\section*{The Yosida function and the Knight shift}

The Knight shift $K$ is the fractional change of a nuclear magnetic resonance frequency caused by the magnetic polarisation of the electrons in a metal. It is defined by $\nu=\nu_0(1+K)$, where $\nu_0$ is the frequency of the same nucleus in the same local macroscopic field $B$ without that polarisation. One part of $K$ comes from the electron spins and another from the orbital motion. The problems below derive the temperature dependence of the spin part in a superconductor and use it to separate the two parts for $^{51}$V in a model of the silicide V$_3$Si.

SI units are used, and the results hold under these premises.
\begin{itemize}
\item The conduction electrons occupy one band with energies $\xi=\xi_{\mathbf k}=\xi_{-\mathbf k}$, measured from the Fermi level. The density of states $N_0$, per volume and per spin direction, is constant.
\item Below the transition temperature $T_c$ they form spin-singlet pairs, described by weak-coupling Bardeen--Cooper--Schrieffer (BCS) mean-field theory. The gap $\Delta\ge0$ is the same for all directions and positions.
\item There are no impurities, no spin--orbit coupling and no interactions besides the pairing. The effect of screening currents on the spectrum and the gap is left out.
\item An electron with spin up, meaning along $B$, is taken to have moment $-\mu_B$ and Zeeman energy $+b$, where $b=\mu_BB$.
\item The response is taken to first order in $B$, with $b\ll k_BT$. A magnetisation $M$ defines a susceptibility $\chi=\mu_0M/B$.
\end{itemize}
The Fermi function and its derivative are
\begin{equation}
f(E)=\frac{1}{e^{E/k_BT}+1},\qquad
-\frac{\partial f}{\partial E}=\frac{1}{4k_BT\cosh^2(E/2k_BT)} .
\label{eq:fermi}
\end{equation}

\subsection*{Problem 1. What carries the spin?}

Pairing couples the states $\mathbf k\uparrow$ and $-\mathbf k\downarrow$. With creation operators $c^\dagger$ and occupation numbers $n=c^\dagger c$, the Hamiltonian of one such pair of states is
\begin{equation}
H_{\mathbf k}=(\xi+b)n_{\mathbf k\uparrow}+(\xi-b)n_{-\mathbf k\downarrow}
+\Delta\left(c^\dagger_{\mathbf k\uparrow}c^\dagger_{-\mathbf k\downarrow}+c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\right).
\end{equation}
Find the excitation energies and the thermal mean of $n_{\mathbf k\uparrow}-n_{-\mathbf k\downarrow}$.

\paragraph{Solution.}
Collect the operators in the column $\Psi=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^{\mathsf T}$. The rule $c^\dagger c=1-cc^\dagger$, applied to the spin-down state, gives
\begin{equation}
H_{\mathbf k}=\Psi^\dagger
\begin{pmatrix}\xi+b&\Delta\\ \Delta&-\xi+b\end{pmatrix}\Psi+\xi-b .
\end{equation}
The field adds $b$ times the unit matrix, so it shifts both eigenvalues and leaves the eigenvectors unchanged. The eigenvalues are $b+E$ and $b-E$, with eigenvectors $(u,v)$ and $(-v,u)$, where $u,v\ge0$ and
\begin{equation}
E=\sqrt{\xi^2+\Delta^2},\qquad
u^2=\frac12\left(1+\frac{\xi}{E}\right),\qquad
v^2=\frac12\left(1-\frac{\xi}{E}\right).
\label{eq:uv}
\end{equation}
For $b<E$ the ground state has the lower mode filled and the upper mode empty, so each of the two electron states is occupied with probability $v^2$. Filling the upper mode costs $E+b$, and emptying the lower mode costs $E-b$. These excitations are the quasiparticles of spin up and spin down.

The spin imbalance is $n_{\mathbf k\uparrow}-n_{-\mathbf k\downarrow}=\Psi^\dagger\Psi-1$, which again contains the unit matrix. Its elements between the eigenvectors are called coherence factors. The diagonal element is $u^2+v^2=1$, so a quasiparticle carries the full spin of an electron. The off-diagonal element, which would create two quasiparticles out of the ground state, is $-uv+vu=0$, so a uniform field has no matrix element for breaking a pair.

Each mode is occupied according to the Fermi function. With $f(-E)=1-f(E)$,
\begin{equation}
\langle n_{\mathbf k\uparrow}-n_{-\mathbf k\downarrow}\rangle
=f(b+E)+f(b-E)-1=f(E+b)-f(E-b).
\label{eq:imbalance}
\end{equation}
For $b<\Delta$ this vanishes as $T\to0$. The spin polarisation is therefore carried by thermally excited quasiparticles.

\subsection*{Problem 2. The spin susceptibility}

Find the ratio of the spin susceptibility $\chi_s$ of the superconductor to its normal-state value $\chi_n$.

\paragraph{Solution.}
Multiply Eq.~\eqref{eq:imbalance} by $-\mu_B$ and sum over $\mathbf k$. Per unit volume the sum becomes $N_0\int d\xi$:
\begin{equation}
M=\mu_BN_0\int_{-\infty}^{\infty}d\xi\,\bigl[f(E-b)-f(E+b)\bigr].
\label{eq:M}
\end{equation}
The bracket equals $2b(-\partial f/\partial E)+O(b^3)$. It is already of first order in $b$, so $\Delta$ may be taken at zero field, and
\begin{equation}
\chi_s=2\mu_0\mu_B^2N_0\int_{-\infty}^{\infty}d\xi\left(-\frac{\partial f}{\partial E}\right).
\end{equation}
In the normal state $E=|\xi|$. The derivative in Eq.~\eqref{eq:fermi} is even and has unit area, which leaves the Pauli susceptibility
\begin{equation}
\chi_n=2\mu_0\mu_B^2N_0 .
\label{eq:pauli}
\end{equation}
In the superconductor each energy $E>\Delta$ belongs to two values of $\xi$, and $|d\xi/dE|=E/\sqrt{E^2-\Delta^2}$. The ratio is the Yosida function,
\begin{equation}
\boxed{\;\frac{\chi_s}{\chi_n}=Y(T)=2\int_\Delta^\infty dE\,
\frac{E}{\sqrt{E^2-\Delta^2}}\left(-\frac{\partial f}{\partial E}\right).\;}
\label{eq:Y}
\end{equation}
It is the quasiparticle density of states, relative to the normal one, averaged over the thermal window $-\partial f/\partial E$.

The substitution $E=\Delta\cosh\theta$ removes the singularity at the lower limit and shows that $Y$ depends on the single variable $x=\Delta/k_BT$:
\begin{equation}
Y=\frac{x}{2}\int_0^\infty\frac{\cosh\theta\,d\theta}{\cosh^2\left(\tfrac12x\cosh\theta\right)} .
\label{eq:Yx}
\end{equation}
At fixed $\xi/k_BT$, a larger $x$ means a larger $E/k_BT$ and hence a smaller thermal weight. Thus $Y$ falls steadily from 1 at $x=0$ to 0 as $x\to\infty$.

\subsection*{Problem 3. Linking the gap to the temperature}

The BCS gap equation, for a dimensionless attraction $\lambda$ acting within a cutoff energy $E_c$ of the Fermi level, is
\begin{equation}
\frac1\lambda=L(T,\Delta)\equiv\int_0^{E_c}d\xi\,\frac{\tanh(E/2k_BT)}{E}.
\label{eq:gap}
\end{equation}
In the weak-coupling limit $E_c/k_BT_c\to\infty$, eliminate $\lambda$ and $E_c$ and express $t=T/T_c$ as a function of $x$.

\paragraph{Solution.}
At $T=0$ the hyperbolic tangent is 1, and at $\Delta=0$ the integral is a standard one. For a large cutoff,
\begin{equation}
L(0,\Delta)=\ln\frac{2E_c}{\Delta},\qquad
L(T,0)=\ln\frac{2e^{\gamma}E_c}{\pi k_BT},
\label{eq:L}
\end{equation}
where $\gamma$ is Euler's constant. Let $\Delta_0$ be the gap at $T=0$. Both $L(0,\Delta_0)$ and $L(T_c,0)$ equal $1/\lambda$, so
\begin{equation}
\Delta_0=\pi e^{-\gamma}k_BT_c=1.764\,k_BT_c .
\label{eq:D0}
\end{equation}
At intermediate temperatures write $\tanh(E/2k_BT)=1-2f(E)$. The term with $f$ converges without a cutoff, and $\xi=\Delta\sinh\theta$ turns $d\xi/E$ into $d\theta$. This gives $L(T,\Delta)=\ln(2E_c/\Delta)-J(x)$ with
\begin{equation}
J(x)=\int_0^\infty d\theta\,\bigl[1-\tanh\left(\tfrac12x\cosh\theta\right)\bigr].
\label{eq:J}
\end{equation}
Equating this $L$ to $\ln(2E_c/\Delta_0)$ and using $k_BT=\Delta/x$ yields
\begin{equation}
\frac{\Delta}{\Delta_0}=e^{-J(x)},\qquad
t=\frac{\pi e^{-\gamma}}{x}\,e^{-J(x)} .
\label{eq:t}
\end{equation}
Equations~\eqref{eq:Yx} and \eqref{eq:t} give the curve $Y(t)$ in parametric form, with no material parameter left in it.

Differentiating Eq.~\eqref{eq:J} under the integral sign and comparing with Eq.~\eqref{eq:Yx} shows that $x\,dJ/dx=-Y$. Therefore
\begin{equation}
\frac{d\ln t}{d\ln x}=-(1-Y).
\label{eq:link}
\end{equation}
The right side is negative for $x>0$. A temperature below $T_c$ thus fixes $x$ uniquely, and $Y$ rises steadily with temperature.

\subsection*{Problem 4. Low temperatures}

Find the leading behaviour of $Y$ for $k_BT\ll\Delta_0$ and its first correction.

\paragraph{Solution.}
For $E>0$ the Fermi function is the geometric series $f=\sum_{m\ge1}(-1)^{m+1}e^{-mE/k_BT}$. Insert it in Eqs.~\eqref{eq:Y} and \eqref{eq:J}, and use the modified Bessel functions $\mathcal K_l(z)=\int_0^\infty e^{-z\cosh\theta}\cosh(l\theta)\,d\theta$. Term by term,
\begin{equation}
Y=2x\sum_{m=1}^\infty(-1)^{m+1}m\,\mathcal K_1(mx),\qquad
J=2\sum_{m=1}^\infty(-1)^{m+1}\mathcal K_0(mx).
\end{equation}
For large $z$ both Bessel functions approach $\sqrt{\pi/2z}\,e^{-z}$, and $\mathcal K_1$ carries the correction factor $1+3/(8z)+O(z^{-2})$. The terms with $m\ge2$ are smaller than the first by a factor of order $e^{-x}$, so
\begin{equation}
Y=\sqrt{2\pi x}\,e^{-x}\left[1+\frac{3}{8x}+O(x^{-2})\right].
\label{eq:asym}
\end{equation}
It remains to replace $\Delta$ by $\Delta_0$. By Eq.~\eqref{eq:t}, $\Delta_0/k_BT-x=x(e^J-1)$, which approaches $\sqrt{2\pi x}\,e^{-x}$. The replacement changes the exponent by an exponentially small amount, and hence
\begin{equation}
\boxed{\;Y\simeq Y_{\rm low}=\sqrt{\frac{2\pi\Delta_0}{k_BT}}\;e^{-\Delta_0/k_BT},\qquad k_BT\ll\Delta_0 .\;}
\label{eq:low}
\end{equation}
The leading relative correction is $3k_BT/(8\Delta_0)$. The spin susceptibility is thermally activated, and a plot of $\ln(Y\sqrt{t})$ against $1/T$ has the limiting slope $-\Delta_0/k_B$.

\subsection*{Problem 5. Just below the transition}

Find $Y$ to first order in $1-t$.

\paragraph{Solution.}
Use the partial-fraction expansion of the hyperbolic tangent,
\begin{equation}
\frac{\tanh(E/2k_BT)}{E}=4k_BT\sum_{n=0}^\infty\frac{1}{E^2+(w_nk_BT)^2},
\qquad w_n=(2n+1)\pi .
\end{equation}
The gap equation says $L(T,\Delta)=L(T_c,0)$, so Eq.~\eqref{eq:L} gives $L(T,0)-L(T,\Delta)=\ln(1/t)$. This difference converges without a cutoff. All its terms are positive, so the sum and the integral may be exchanged. With $\int_0^\infty d\xi/(\xi^2+\kappa^2)=\pi/(2\kappa)$ for $\kappa>0$,
\begin{equation}
\ln\frac1t=2\pi\sum_{n=0}^\infty\left[\frac1{w_n}-\frac1{\sqrt{w_n^2+x^2}}\right].
\label{eq:tsum}
\end{equation}
By Eq.~\eqref{eq:link}, applying $x\,d/dx$ to this series produces $1-Y$:
\begin{equation}
1-Y=2\pi\sum_{n=0}^\infty\frac{x^2}{(w_n^2+x^2)^{3/2}} .
\label{eq:Ysum}
\end{equation}
Near $T_c$ the variable $x$ is small. Expand both series in $x^2$ and use $\sum_{n\ge0}(2n+1)^{-3}=\tfrac78\zeta(3)$, where $\zeta$ is the Riemann zeta function:
\begin{equation}
\ln\frac1t=Cx^2+O(x^4),\qquad 1-Y=2Cx^2+O(x^4),\qquad
C=\frac{7\zeta(3)}{8\pi^2}=0.1066 .
\end{equation}
Since $\ln(1/t)=1-t$ to first order, the gap opens as $\Delta^2\simeq(k_BT_c)^2(1-t)/C$. The constant $C$ cancels from the susceptibility:
\begin{equation}
\boxed{\;Y\simeq Y_{\rm lin}=1-2\left(1-\frac{T}{T_c}\right),\qquad 0\le1-\frac{T}{T_c}\ll1 .\;}
\label{eq:lin}
\end{equation}
The remainder is of order $(1-t)^2$. Above $T_c$ the gap is zero and $Y=1$. The susceptibility is therefore continuous at the transition, while the slope $dY/dT$ jumps from $2/T_c$ to zero.

\subsection*{Problem 6. The whole curve}

Tabulate $Y$ against $t$ and compare it with the two limiting forms.

\paragraph{Solution.}
Choose $x$, evaluate the integrals \eqref{eq:Yx} and \eqref{eq:J}, and obtain $t$ and $\Delta/\Delta_0$ from Eq.~\eqref{eq:t}. The last two columns follow from Eqs.~\eqref{eq:low} and \eqref{eq:lin} at that $t$.
\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $t$ & $\Delta/\Delta_0$ & $Y$ & $Y_{\rm low}$ & $Y_{\rm lin}$\\
\hline
$8$ & $0.220$ & $0.9997$ & $0.00248$ & $0.00237$ & --\\
$5$ & $0.350$ & $0.9927$ & $0.0401$ & $0.0365$ & --\\
$3$ & $0.550$ & $0.9351$ & $0.226$ & $0.182$ & --\\
$2$ & $0.717$ & $0.8125$ & $0.474$ & -- & $0.433$\\
$1$ & $0.905$ & $0.5133$ & $0.814$ & -- & $0.811$\\
$0.5$ & $0.974$ & $0.2761$ & $0.949$ & -- & $0.948$\\
\hline
\end{tabular}
\end{center}
In the first row $Y/Y_{\rm low}=1.047$, which agrees with the factor $1+3/(8x)=1.047$ of Eq.~\eqref{eq:asym}. In the last row $Y_{\rm lin}$ differs from $Y$ by less than a thousandth.

The reduced temperature $t$ alone fixes $Y$, and the figure shows the whole curve with the tabulated points and the two limiting forms, $Y_{\rm lin}$ being cut off at zero. The susceptibility is exponentially small at low temperature and approaches its normal-state value with slope 2 as $t\to1$. In between, both forms lie below the full curve: $Y_{\rm low}$ by $8.8\,\%$ at $t=0.35$, and $Y_{\rm lin}$ by $8.6\,\%$ at $t=0.72$.

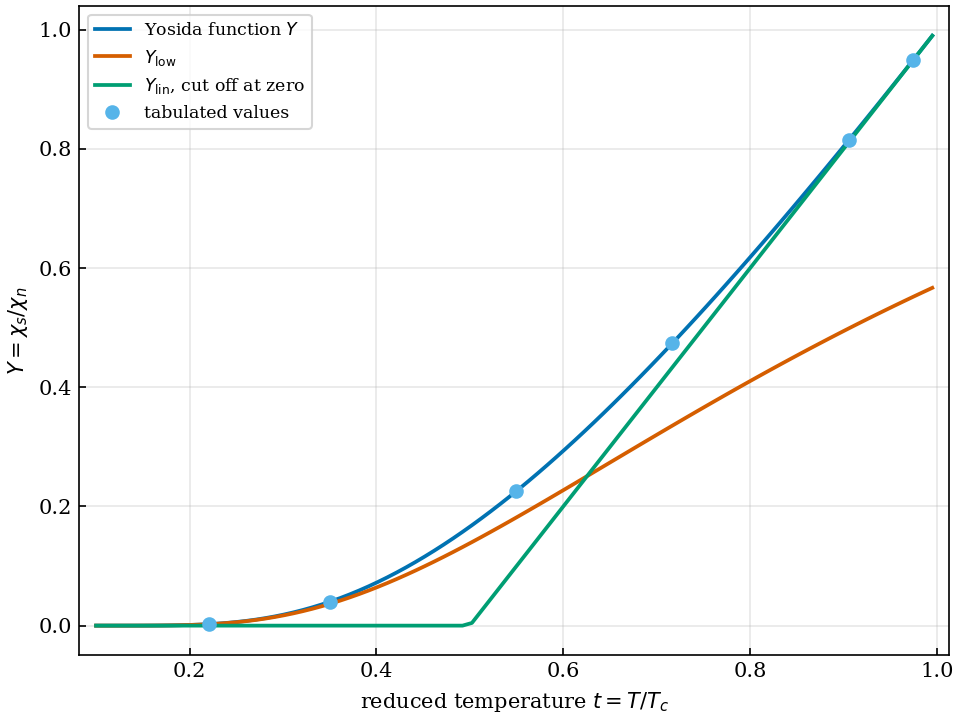

\subsection*{Problem 7. Spin and orbital parts of the shift}

Let the spin magnetisation be shared equally among $n_V$ vanadium atoms per unit volume. A mean spin moment $\mu$ per atom adds a field $B_{\rm hf}\,\mu/\mu_B$ at the nucleus, where the hyperfine field $B_{\rm hf}$ is a constant of either sign. All couplings are taken as scalars, and quadrupole splitting is left out.

For the orbital part, let the conduction band span $-D<\xi<D$ with the same gap throughout, and add an empty flat band at an energy $E_b>D$ above the Fermi level. The orbital moment connects states of equal $\mathbf k$ and spin in the two bands with a constant matrix element. The orbital shift $K_{\rm orb}$ is a fixed multiple of the resulting second-order (Van Vleck) susceptibility.

(a) Find the spin shift $K_s(T)$. (b) Bound the change that pairing makes in $K_{\rm orb}$ at $T=0$.

\paragraph{Solution.}
(a) The moment per atom is $\mu=M/n_V=\chi_sB/(\mu_0n_V)$. Divide the added field by $B$ and use Eqs.~\eqref{eq:pauli} and \eqref{eq:Y}:
\begin{equation}
K_s(T)=K_{sn}Y(T),\qquad
K_{sn}=\frac{B_{\rm hf}\,\chi_n}{\mu_0\mu_Bn_V}=B_{\rm hf}\,\mu_B\,\rho .
\label{eq:Ks}
\end{equation}
Here $\rho=(2/n_V)N_0$ is the density of states per vanadium atom for both spins. The normal-state spin shift $K_{sn}$ has the sign of $B_{\rm hf}$.

(b) Lifting an electron into the flat band has a weight $v^2$, the probability that the initial state is occupied. It leaves one quasiparticle behind and so costs the energy $E_b+E$. Second-order perturbation theory makes $K_{\rm orb}$ proportional to
\begin{equation}
G(\Delta)=\int_{-D}^{D}\frac{v^2\,d\xi}{E_b+E}=\int_0^D\frac{d\xi}{E_b+E},
\end{equation}
where the second form uses $v^2(\xi)+v^2(-\xi)=1$ from Eq.~\eqref{eq:uv}. Without pairing, $G(0)=\ln(1+D/E_b)$. For $\xi>0$ and gap $\Delta_0$ one has $E-\xi=\Delta_0^2/(E+\xi)<\Delta_0^2/E$, so
\begin{equation}
G(0)-G(\Delta_0)=\int_0^D\frac{(E-\xi)\,d\xi}{(E_b+\xi)(E_b+E)}
<\frac{\Delta_0^2}{E_b^2}\int_0^D\frac{d\xi}{E}.
\end{equation}
Pairing thus reduces the orbital shift by a fraction smaller than
\begin{equation}
\epsilon=\frac{\Delta_0^2}{E_b^2}\,\frac{\operatorname{arsinh}(D/\Delta_0)}{\ln(1+D/E_b)} ,
\label{eq:eps}
\end{equation}
while it removes the spin shift completely at $T=0$. For $\epsilon|K_{\rm orb}|\ll|K_{sn}|$ we adopt the premise that $K_{\rm orb}$ is constant from zero temperature to just above $T_c$. The total shift is then
\begin{equation}
\boxed{\;K(T)=K_{\rm orb}+K_{sn}Y(T).\;}
\label{eq:K}
\end{equation}

\subsection*{Problem 8. The $^{51}$V shift in a model of V$_3$Si}

V$_3$Si has the cubic A15 structure with lattice constant $a=4.7243$~\AA\ (compiled value, listed by Zeng 2023). An A15 cell contains two formula units, hence six vanadium atoms. Describe the electrons by the model above, with the assumed parameters $T_c=17$~K, $B_{\rm hf}=-10$~T, $E_b=2$~eV and $D=1$~eV. Take two made-up readings, both referred to the local field: $K_n=0.55\,\%$ just above $T_c$, and $K_1=0.70\,\%$ at $T_1=10$~K. Results that rest on these parameters and readings belong to the model and are not data on the material.

(a) Separate the spin and orbital parts. (b) Find $\rho$ and $\chi_n$, and check the condition on $\epsilon$. (c) Predict $K(T)$. (d) How well must the local field be known at $T_1$ to fix $K_{sn}$ within one tenth?

\paragraph{Solution.}
(a) Equation~\eqref{eq:D0} gives $\Delta_0=2.58$~meV. At $t=T_1/T_c=0.588$ the root of Eq.~\eqref{eq:t} is $x=2.74$, and Eq.~\eqref{eq:Yx} gives $Y_1=0.277$. By Eq.~\eqref{eq:K} the readings obey $K_n=K_{\rm orb}+K_{sn}$ and $K_1=K_{\rm orb}+K_{sn}Y_1$. The solution is
\begin{equation}
K_{sn}=\frac{K_n-K_1}{1-Y_1}=-0.207\,\%,\qquad
K_{\rm orb}=\frac{K_1-Y_1K_n}{1-Y_1}=0.757\,\% .
\label{eq:split}
\end{equation}
The spin part is negative, consistent with the sign assumed for $B_{\rm hf}$, and the orbital part is positive and larger in magnitude. Identifying $K_1$ with $K_{\rm orb}$ would miss the fraction $Y_1$ of the spin shift that is still present at $T_1$.

(b) The vanadium density is $n_V=6/a^3=56.9$~nm$^{-3}$. From Eqs.~\eqref{eq:Ks} and \eqref{eq:pauli},
\begin{equation}
\rho=\frac{K_{sn}}{B_{\rm hf}\,\mu_B}=3.58\ \mathrm{eV}^{-1},\qquad
\chi_n=\mu_0\mu_B^2n_V\rho=1.38 \times 10^{-4} .
\end{equation}
Equation~\eqref{eq:eps} gives $\epsilon=2.7 \times 10^{-5}$. The product $\epsilon K_{\rm orb}$ is less than a thousandth of $|K_{sn}|$, so the condition stated for Eq.~\eqref{eq:K} is met.

(c) Insert the values of $Y$ from Problem 6 in Eq.~\eqref{eq:K}, with $T=tT_c$:
\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (K) & $K_s$ (\%) & $K$ (\%)\\
\hline
$3.75$ & $-0.0005$ & $0.7569$\\
$5.95$ & $-0.0083$ & $0.7491$\\
$9.35$ & $-0.0468$ & $0.7106$\\
$12.18$ & $-0.0982$ & $0.6592$\\
$15.39$ & $-0.1689$ & $0.5885$\\
$16.56$ & $-0.1968$ & $0.5607$\\
\hline
\end{tabular}
\end{center}
Just below $T_c$, Eq.~\eqref{eq:lin} gives the slope $dK/dT=(2/T_c)K_{sn}=-0.0244\,\%$ per kelvin. The total shift rises on cooling because a negative spin part is being removed. At low temperature it approaches $K_{\rm orb}$ according to $K-K_{\rm orb}\simeq K_{sn}Y_{\rm low}$. A nonzero shift at $T=0$ is therefore compatible with singlet pairing and a vanishing spin susceptibility.

(d) Suppose the field used to calculate $\nu_0$ at $T_1$ is too high by a small fraction $\eta$. The inferred value of $1+K_1$ is then divided by $1+\eta$, so $K_1$ is in error by $-(1+K_1)\eta$ to first order. By Eq.~\eqref{eq:split}, the relative error of $K_{sn}$ has the magnitude $(1+K_1)|\eta|/|K_n-K_1|$. Keeping it below one tenth requires
\begin{equation}
|\eta|<\frac{|K_n-K_1|}{10\,(1+K_1)}=1.5 \times 10^{-4} .
\end{equation}